# Norm conservation and the Dirac logarithmic derivative

We use Hartree atomic units: lengths in bohr, energies in hartree, and $c=1/\alpha$ = 137.036. One electron moves in a real, local, spherical potential that does not depend on its energy $\varepsilon$, which excludes the rest energy. A prime means $d/dr$. All solutions are regular at the origin. No condition is imposed at infinity unless a bound state is named, so $\varepsilon$ is a continuous variable.

The aim is to replace a Dirac problem with potential $V$ by a Schrödinger problem with a pseudopotential $V_{\rm ps}$ that equals $V$ outside a core radius $R$. We choose $R$ away from the nodes of the functions that appear in denominators. At each **Predict**, write down your answer before reading on.

## Problem 1. The Schrödinger identity

The radial pseudo function obeys

$$u''=\left[\frac{l(l+1)}{r^2}+2(V_{\rm ps}-\varepsilon)\right]u,\qquad u\propto r^{l+1}\quad(r\to0).$$

Show that $L(\varepsilon)=u'(R)/u(R)$ determines the scattering by the core, and find $dL/d\varepsilon$.

**Solution.** The equation is linear and of second order, so $u(R)$ and $u'(R)$ fix the solution outside $R$. Their ratio fixes it up to a constant factor, and with it the phase shift or the condition for a bound state.

Now take solutions $u_1,u_2$ at energies $\varepsilon_1,\varepsilon_2$.

> **Predict.** Which terms survive in $u_1u_2''-u_2u_1''$?

The potential and the centrifugal term cancel, leaving

$$(u_1u_2'-u_2u_1')'=-2(\varepsilon_2-\varepsilon_1)\,u_1u_2 .$$

The bracket on the left vanishes at the origin. Integrate to $R$ and divide by $u_1(R)u_2(R)$; the left side becomes $L(\varepsilon_2)-L(\varepsilon_1)$. Dividing by $\varepsilon_2-\varepsilon_1$ and letting the energies merge gives

$$\frac{dL}{d\varepsilon}=-\frac{2N_{\rm ps}}{u(R)^2},\qquad N_{\rm ps}=\int_0^R u^2\,dr. \tag{1}$$

## Problem 2. The Dirac identity

Write the spinor with upper part $P\,\Omega_{\kappa m}/r$ and lower part $iQ\,\Omega_{-\kappa m}/r$, where the $\Omega$ are spinor spherical harmonics. Here $\kappa=-(l+1)$ for $j=l+\tfrac12$ and $\kappa=l$ for $j=l-\tfrac12$. The real large and small components obey

$$P'=-\frac{\kappa}{r}P+2cMQ,\qquad Q'=\frac{\kappa}{r}Q-\frac{\varepsilon-V}{c}P, \tag{2}$$

with $M=1+(\varepsilon-V)/2c^2$. Near the origin let $V\to-Z/r$ with $0<Z\alpha<|\kappa|$, so that $P,Q\propto r^\gamma$ with $\gamma=\sqrt{\kappa^2-Z^2\alpha^2}$. Find the energy derivative of $Q/P$ at $R$.

**Solution.** For two energies form $W=P_1Q_2-Q_1P_2$, which vanishes at the origin.

> **Predict.** Will $W'$ contain $P_1P_2+Q_1Q_2$ or $P_1P_2-Q_1Q_2$?

On inserting (2), the $\kappa/r$ terms cancel in pairs:

$$W'=2c(M_1-M_2)Q_1Q_2+\frac{\varepsilon_1-\varepsilon_2}{c}P_1P_2 .$$

Since $2c(M_1-M_2)=(\varepsilon_1-\varepsilon_2)/c$, both products have the same coefficient:

$$W'=-\frac{\varepsilon_2-\varepsilon_1}{c}\,(P_1P_2+Q_1Q_2).$$

Integrate to $R$ and divide by $P_1(R)P_2(R)$. The left side becomes $Q_2/P_2-Q_1/P_1$, and the limit of equal energies gives

$$\boxed{\frac{d}{d\varepsilon}\left(\frac QP\right)_R=-\frac{N}{c\,P(R)^2},\qquad N=\int_0^R(P^2+Q^2)\,dr.} \tag{3}$$

No expansion in $\alpha$ was made.

## Problem 3. From $Q/P$ to a logarithmic derivative

Find the Dirac quantity that $L$ should reproduce, and its energy derivative.

**Solution.** The first of equations (2) gives $Q=(P'+\kappa P/r)/2cM$. Substituting this into the second gives

$$P''=\left[\frac{\kappa(\kappa+1)}{r^2}+2M(V-\varepsilon)\right]P+\frac{M'}{M}\left(P'+\frac{\kappa}{r}P\right).$$

For both signs of $\kappa$, $\kappa(\kappa+1)=l(l+1)$. Outside $R$ we take $V$ and $V'$ to be bounded and $M$ positive. There $M-1=\alpha^2(\varepsilon-V)/2$ and $M'=-\alpha^2V'/2$, so $P$ obeys the equation of Problem 1 up to terms of order $\alpha^2$. The partner of $L$ is therefore

$$D(\varepsilon)=\frac{P'(R)}{P(R)}=-\frac{\kappa}{R}+2cM\,\frac QP. \tag{4}$$

In (4) to (7), $P$, $Q$, $M$ and $V$ stand for their values at $R$.

> **Predict.** Is $dD/d\varepsilon$ simply $2c$ times equation (3)?

It is not, because $M$ differs from 1 and depends on energy, with $dM/d\varepsilon=1/2c^2$. The product rule gives

$$\frac{dD}{d\varepsilon}=\frac{Q}{cP}-\frac{2MN}{P^2}=-\frac{2N^*}{P^2},\qquad N^*=MN-\frac{PQ}{2c}. \tag{5}$$

This has the form of (1), with $N^*$ in the place of the norm.

## Problem 4. The matching condition

For one value of $\kappa$, let $L=D$ at a reference energy $\varepsilon_0$, and scale $u$ so that $u(R)=P(R)$ there. Find $L-D$ at $\varepsilon_0+\delta$ to first order in $\delta$. Then examine the choice $N_{\rm ps}=N$.

**Solution.** Subtracting (5) from (1) in the Taylor expansion gives

$$L-D=\frac{2(N^*-N_{\rm ps})}{P^2}\,\delta+O(\delta^2), \tag{6}$$

with the coefficient evaluated at $\varepsilon_0$. The linear term vanishes if and only if $N_{\rm ps}=N^*$.

> **Predict.** The term $PQ/2c$ shows one power of $1/c$. Is $N^*-N$ of order $\alpha$ or $\alpha^2$?

Equation (4) gives $Q=P(D+\kappa/R)/2cM$, which supplies a second power:

$$N^*-N=\alpha^2\left[\frac{(\varepsilon_0-V)N}{2}-\frac{P^2}{4M}\left(D+\frac{\kappa}{R}\right)\right]. \tag{7}$$

This proves the norm-conservation rule. **If value and logarithmic derivative agree at $R$, and the pseudo norm inside $R$ equals the large plus small component norm, the scattering agrees to first order in energy, up to terms of order $\alpha^2$.**

If the small component is left out of the norm, $N^*-N_{\rm ps}$ gains the positive term

$$N_Q=\int_0^RQ^2\,dr=\frac{\alpha^2}{4}\int_0^R\frac{(P'+\kappa P/r)^2}{M^2}\,dr .$$

This also carries $\alpha^2$, but it collects the gradient of $P$ throughout the core, whereas (7) is built from $N$ and values at the boundary.

## Problem 5. A potential with a prescribed norm

For $l=2$, take $V_{\rm ps}$ to be a constant $V_0$ inside $R$, plus a shell $g\,\delta_{\rm D}(r-R)$, where $\delta_{\rm D}$ is the delta function. Choose $V_0$ and $g$ so that $u$ has no node in the core and meets the conditions of Problem 4 with a prescribed $N_{\rm ps}$.

**Solution.** Inside, $u\propto r\,j_2(kr)$ with $k=\sqrt{2(\varepsilon-V_0)}$, where $j_n$ is a spherical Bessel function. The shell makes $u'$ jump by $2g\,u(R)$. With $x=kR$ and $d(xj_2)/dx=xj_1-2j_2$, the logarithmic derivative just outside the shell is

$$L=\frac{x\,j_1(x)}{R\,j_2(x)}-\frac2R+2g. \tag{8}$$

> **Predict.** Which of the two parameters controls $dL/d\varepsilon$?

The shell adds a constant to $L$, so (1) still holds and $V_0$ sets the slope. Lommel's integral $\int_0^x t^2j_2(t)^2\,dt=\tfrac12x^3(j_2^2-j_1j_3)$ turns the norm condition into

$$\frac R2\left[1-\frac{j_1(x)j_3(x)}{j_2(x)^2}\right]=\frac{N_{\rm ps}}{P(R)^2}. \tag{9}$$

The left side tends to $R/7$ as $x\to0$ and diverges to $+\infty$ at the first zero of $j_2$, which lies at 5.763. By continuity, a nodeless solution exists whenever the right side exceeds $R/7$. Solve (9) for $x$, set $V_0=\varepsilon_0-x^2/2R^2$, and choose $g$ so that (8) equals $D(\varepsilon_0)$.

## Problem 6. The platinum $5d_{5/2}$ channel

Here $n=5$, $l=2$ and $\kappa=-3$. Model the field as $V=-Z/r$, where $Z$ is the nuclear charge 78 minus an assumed screening constant of 55, so that $Z$ = 23. Take an assumed core radius of 2 bohr. The results below belong to this model, not to the real atom.

Check (3), build the pseudopotential with $N_{\rm ps}=N$, and find its slope error. Compare with the error made by leaving out $Q$.

**Solution.** For $-c^2<\varepsilon<0$ define

$$w=1+\frac{\varepsilon}{c^2},\quad q=\sqrt{-\varepsilon\left(2+\frac{\varepsilon}{c^2}\right)},\quad \eta=\frac Zq,\quad \nu=\eta w-\gamma,\quad \rho=2qr .$$

The regular Dirac–Coulomb solution of (2) is

$$P=C\sqrt{1+w}\;\rho^\gamma e^{-\rho/2}\,[(\eta-\kappa)F-\nu G],$$

$$Q=-C\sqrt{1-w}\;\rho^\gamma e^{-\rho/2}\,[(\eta-\kappa)F+\nu G],$$

with the confluent hypergeometric functions $F={}_1F_1(-\nu;2\gamma+1;\rho)$ and $G={}_1F_1(1-\nu;2\gamma+1;\rho)$.

The bound state has $\nu=n-|\kappa|=2$, so both series terminate and $w=[1+Z^2\alpha^2/(2+\gamma)^2]^{-1/2}$. We take its energy as the reference, $\varepsilon_0$ = −10.591 hartree. The nodes of $P$ lie at 0.472 and 1.05 bohr, both inside $R$. Choosing $C>0$ so that the state is normalised to 1 over all space gives, in atomic units:

| Quantity | Value |
|---|---|
| $P(R)$ | 0.73723 |
| $Q(R)$ | −0.007801 |
| $D(\varepsilon_0)$ | −1.4002 |
| $\varepsilon_0-V(R)$ | 0.909 |
| $N$ | 0.850418 |
| $N_Q$ | 2.62 × 10⁻⁴ |

The right side of (3) is −0.0114180 per hartree. A central difference of the closed form of $Q/P$, with a step of 0.0001 hartree, gives −0.0114180 per hartree, confirming the identity.

> **Predict.** From the signs in the table, is $N^*$ larger or smaller than $N$? Which of $L$ and $D$ falls faster with energy?

Since $M>1$ and $PQ<0$ at $R$, both corrections in (5) raise $N^*$, and $D$ falls faster. Equation (7) gives $N^*-N$ = 4.16 × 10⁻⁵, and (5) gives $dD/d\varepsilon$ = −3.12951 per bohr per hartree.

For $N_{\rm ps}=N$, the right side of (9) is 1.565 bohr, which exceeds $R/7$. The nodeless root is $x$ = 4.821, giving $V_0$ = −13.50 hartree and $g$ = 0.275 hartree bohr. By (6), the slope errors of the two choices of norm are:

| $N_{\rm ps}$ | $d(L-D)/d\varepsilon$ (per bohr per hartree) | Fraction of the magnitude of $dD/d\varepsilon$ |
|---|---|---|
| $N$ | 1.53 × 10⁻⁴ | 4.89 × 10⁻⁵ |
| $N-N_Q$ | 0.00112 | 3.57 × 10⁻⁴ |

Leaving out the small component multiplies the slope error by 7.3.

To include the higher orders in $\delta$, evaluate (4) and (8) directly for the pseudopotential with $N_{\rm ps}=N$:

| $\delta$ (hartree) | $D$ (per bohr) | $L$ (per bohr) | $L-D$ (per bohr) |
|---|---|---|---|
| −0.1 | −1.10751 | −1.10744 | 7.3 × 10⁻⁵ |
| +0.1 | −1.73685 | −1.73678 | 7.0 × 10⁻⁵ |

At both energies, the nodeless pseudo function follows the model's two-node $5d_{5/2}$ channel with an error below a hundredth of the change in $D$ from its value at $\varepsilon_0$.

Both curves of the error $L-D$ pass through zero at $\delta=0$, but the one that leaves the small component out of the norm crosses 7.3 times as steeply. They are drawn for $Z$ = 23 and $R$ = 2 bohr, with $V_0$ and $g$ fixed at $\varepsilon_0$ for each choice of norm, and the straight lines are the first-order term of (6). For $N_{\rm ps}=N$ that term is so small that the quadratic one overtakes it beyond $|\delta|\approx$ 0.02 hartree, which is why both errors in the last table are positive.

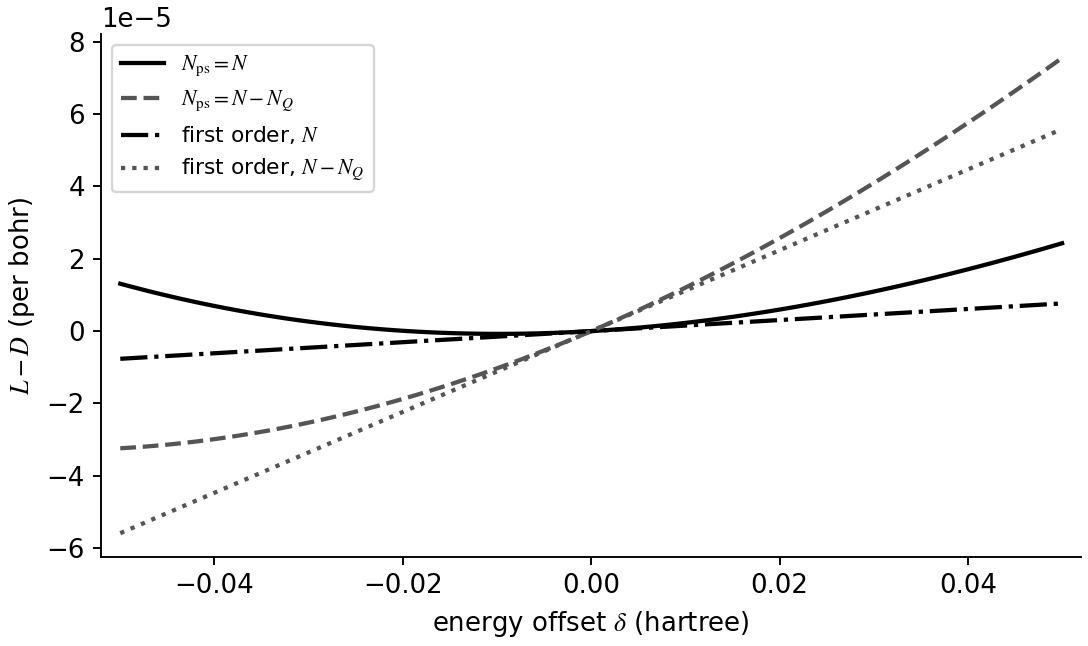

